# Shared delays at a growing edge

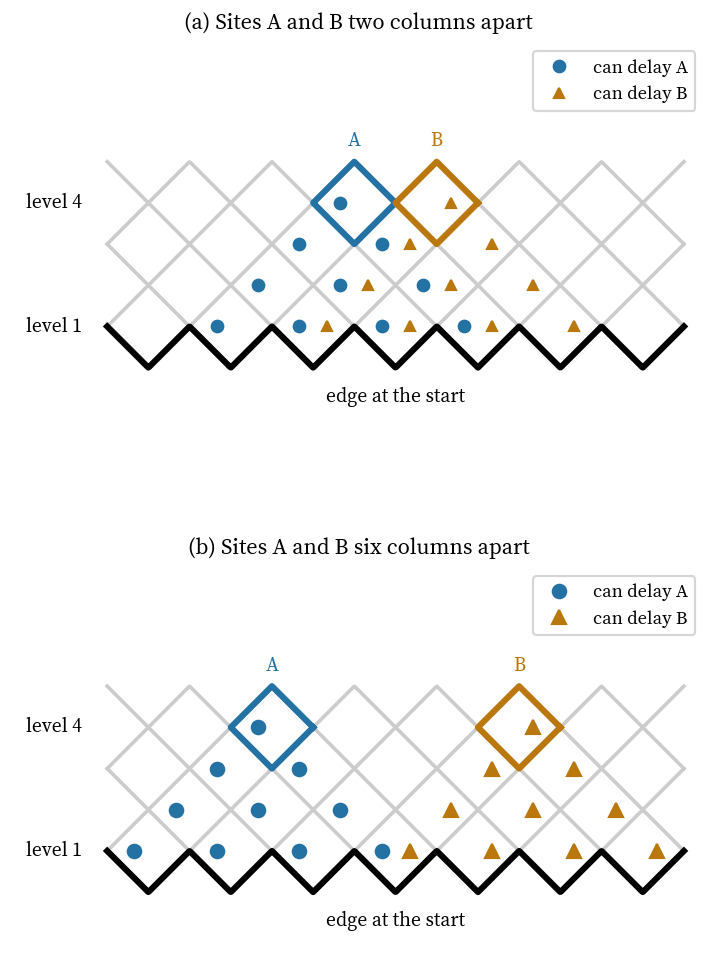

The drawing shows an idealised crystal edge that starts as a zigzag. Each diamond is a site. A level-1 site can start filling at once; a higher site can start only when the two sites touching it from below are full. Filled sites never empty. A circle marks a site whose delay can hold up A, a triangle one whose delay can hold up B. Neighbouring sites on one level are two columns apart.

## Exercise

**1.** Suppose that a site takes one time unit to fill once it can start, but that each site, independently, has probability 0.1 of being slow and taking two units. Call A or B "on time" if it is full after four units. You learn that A was on time. What is now the probability that B was on time, in (a) and in (b)? Compare with the probability before you knew about A.

**2.** What is the smallest separation at which the filling times of two level-4 sites are strictly independent? Generalise to level $n$.

**3.** Now replace the filling times by independent exponential waits of mean 1. For large $n$, a level-$n$ site is then full at a time close to $2n$. Take two sites at level 200, at the largest separation for which strict independence still fails. Does their common dependence matter in practice?

## Solution

**1.** Every marked site lies on an unbroken upward chain to A or B. One slow site anywhere on a four-site chain makes it last at least five units, so A is on time only if none of its circled sites is slow. There are ten, A itself included:

$$P(\text{A on time})=0.9^{10}=0.349,$$

and the same holds for B.

If A was on time, all sites with circles are cleared of suspicion. Only those holding a triangle and no circle can still delay B.

- In (a) these are the four sites down the right-hand side of B's triangular region, one per level. The probability is $0.9^4=0.656$.
- In (b) only one diamond holds both symbols: the level-1 site above the central valley of the black edge. Nine sites remain uncertain, and the probability is $0.9^9=0.387$.

News about A nearly doubles the chance for B in (a), but raises it by only a ninth in (b).

**2.** In (b) the two regions meet in a single site, at the bottom corner of each. Moving B one site further, by two columns, removes the overlap. The smallest separation is therefore **eight columns**. The two filling times then depend on entirely different sets of independent waits.

At level $n$ the bottom row of each region has $n$ sites, spaced two columns apart. The regions are disjoint from a separation of **$2n$ columns** onwards.

**3.** The largest separation without strict independence is $2\times200-2=398$ columns. As in (b), a single corner site is shared.

Look at how that site reaches A in (b): through one chain only, the diagonal of circles rising to the left, with one site per level. At level 200 this chain contains 200 waits. Its total has mean 200 and standard deviation $\sqrt{200}\approx14$.

Yet A fills at about $2\times200=400$. Its filling time is the largest total among *all* chains leading up to it, and the many chains that zigzag through the interior offer far more chances of a large total. The corner chain would have to exceed its mean by about

$$\frac{400-200}{14}\approx14$$

standard deviations to compete. The shared wait almost never affects A, and by symmetry almost never affects B. **The dependence exists, but is negligible.**

The triangles thus show which sites *can* cause a delay, not which are likely to. Their width grows in proportion to $n$, whereas the correlations in this kind of growth are known to spread only as (time)$^{2/3}$. At time 400, with the unknown prefactor set to one, that gives $400^{2/3}\approx54$ columns, against a strict limit of 400.